## The soot limit from a two-state surface site

### Premises and general statement

A tungsten carburising gas consists of CO with mole fraction $x$ and CO₂ with mole fraction $1-x$, where $0<x<1$. It is ideal, and a steady flow holds its temperature $T$, total pressure $P$ and composition fixed. Carbon exchange is the only reaction admitted. Graphite is a pure phase of carbon activity 1, and "deposition" means growth of graphite that is already present. For

$$\mathrm{C(s)+CO_2\rightleftharpoons 2\,CO},\qquad K=\left[\frac{(p_{\rm CO}/p^0)^2}{p_{\rm CO_2}/p^0}\right]_{\rm eq},$$

the carbon activity imposed by the gas is the reaction quotient divided by $K$:

$$a_{\rm C}=\frac{x^2}{k(1-x)},\qquad k=\frac{Kp^0}{P}.$$

The driving force for deposition, per mole of carbon, is $RT\ln a_{\rm C}$. Since

$$\frac{d}{dx}\frac{x^2}{1-x}=\frac{x(2-x)}{(1-x)^2}>0,$$

$a_{\rm C}$ rises with $x$ and passes through 1 once. Setting $a_{\rm C}=1$ gives $x^2+kx-k=0$, whose positive root is the soot limit

$$x_s=\frac{-k+\sqrt{k^2+4k}}{2}.$$

Graphite deposits for $x>x_s$ and is gasified for $x<x_s$.

### A two-state kinetic model

One edge site of graphite has two states: bare (0) or carrying an oxygen atom (1). Two reversible steps connect them:

1. CO₂ leaves an oxygen atom on the bare site and departs as CO.
2. The oxygen atom departs as CO together with one carbon atom of the solid, which exposes an equivalent bare site.

Their sum is the gasification reaction. Step 2 in reverse adds one carbon atom to the solid. With $\pi=P/p^0$, the forward and backward rates are

$$A=\alpha(1-x)\pi,\quad A'=\alpha' x\pi,\quad B=\beta,\quad B'=\beta' x\pi .$$

Here $A$ and $B'$ lead from state 0 to state 1, while $A'$ and $B$ lead back. At equilibrium each step balances separately, so $AB=A'B'$. Inserting the rates gives the constraint

$$\frac{\alpha\beta}{\alpha'\beta'}=\left[\frac{x^2\pi}{1-x}\right]_{\rm eq}=K .$$

Three rate constants therefore remain free once $K$ is fixed.

### Closed solution

In the steady state the probability $\theta$ of state 1 obeys $(A+B')(1-\theta)=(A'+B)\theta$, hence

$$\theta=\frac{A+B'}{S},\qquad S=A+A'+B+B'.$$

The net number of carbon atoms deposited per site and time is

$$G=B'(1-\theta)-B\theta=\frac{A'B'-AB}{S}.$$

The constraint turns $AB$ into $\alpha'\beta'\pi^2k(1-x)$, so that

$$G=\frac{\alpha'\beta'\pi^2}{S}\,(x^2+kx-k)
=\frac{\alpha'\beta'\pi^2}{S}\,(x-x_s)(x+k+x_s).$$

The factors $S$ and $x+k+x_s$ are positive. The sign of $G$ is thus the sign of $x-x_s$, whatever positive values the three free rate constants take. They affect the speed of growth and leave its threshold unchanged.

The model also reproduces the thermodynamic driving force. The ratio of the two cycle products is

$$\frac{A'B'}{AB}=\frac{x^2}{k(1-x)}=a_{\rm C},$$

so $RT\ln[A'B'/(AB)]=RT\ln a_{\rm C}$ at every composition.

### Numbers

The gas is at 1100 K and 10 kPa, with $p^0=$ 100 kPa. The model takes an assumed $K=$ 10 and assumed rate constants $\alpha=$ 20 s⁻¹, $\alpha'=$ 2 s⁻¹ and $\beta=$ 1 s⁻¹. The constraint then requires $\beta'=$ 1 s⁻¹. With $k=$ 100, the soot limit is

$x_s=$ 0.9902,

which corresponds to a CO₂ mole fraction of 0.00980. Two compositions, one on each side of the limit, give:

| $x$ | $a_{\rm C}$ | $RT\ln a_{\rm C}$ (kJ/mol) | $\theta$ | $G$ (s⁻¹) |
|---|---|---|---|---|
| 0.98 | 0.480 | −6.71 | 0.103 | −0.0156 |
| 0.995 | 1.98 | 6.25 | 0.0837 | 0.00749 |

The first gas removes graphite and the second deposits it. At $x=x_s$ the net flux is zero although both steps continue in both directions.

Does the composition at which growth begins move when the surface reacts faster or slower? The plot shows $G$ against $x$ at $P=$ 10 kPa and $K=$ 10, for the rate constants above and with $\alpha$, $\alpha'$ or $\beta$ changed one at a time, while $\beta'$ follows from the constraint. The curves differ in steepness, but all of them cross zero at the same $x_s$.

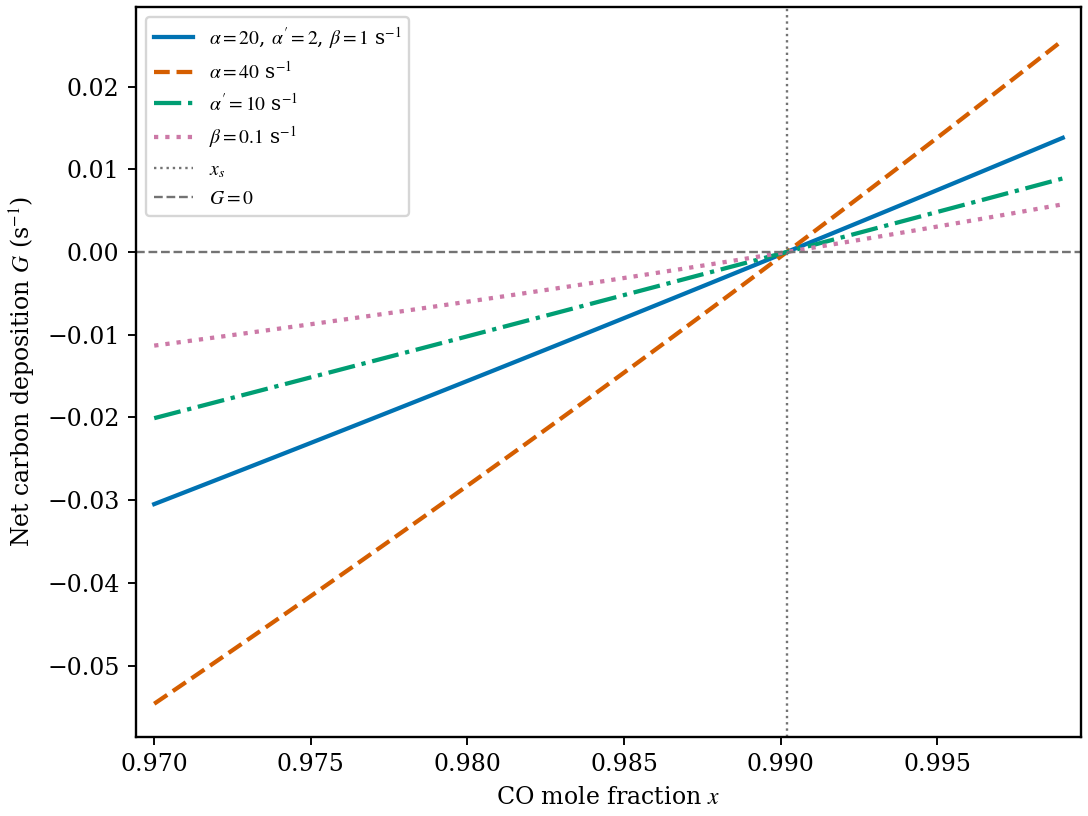

### Carburising below the soot limit

A model metal M and its carbide MC stand in for tungsten and tungsten carbide. Both are pure phases, and they coexist at an assumed carbon activity $a_{\rm M}=$ 0.05. The gas drives M + C → MC when $a_{\rm C}>a_{\rm M}$. The condition $a_{\rm C}=a_{\rm M}$ reads $x^2/(1-x)=a_{\rm M}k$, so the soot formula applies with $k$ replaced by $a_{\rm M}k$:

$$x_{\rm M}=\frac{-a_{\rm M}k+\sqrt{(a_{\rm M}k)^2+4a_{\rm M}k}}{2}.$$

Here $x_{\rm M}=$ 0.8541. For $x_{\rm M}<x<x_s$ the gas of this model drives the conversion of metal to carbide and has no driving force to deposit graphite.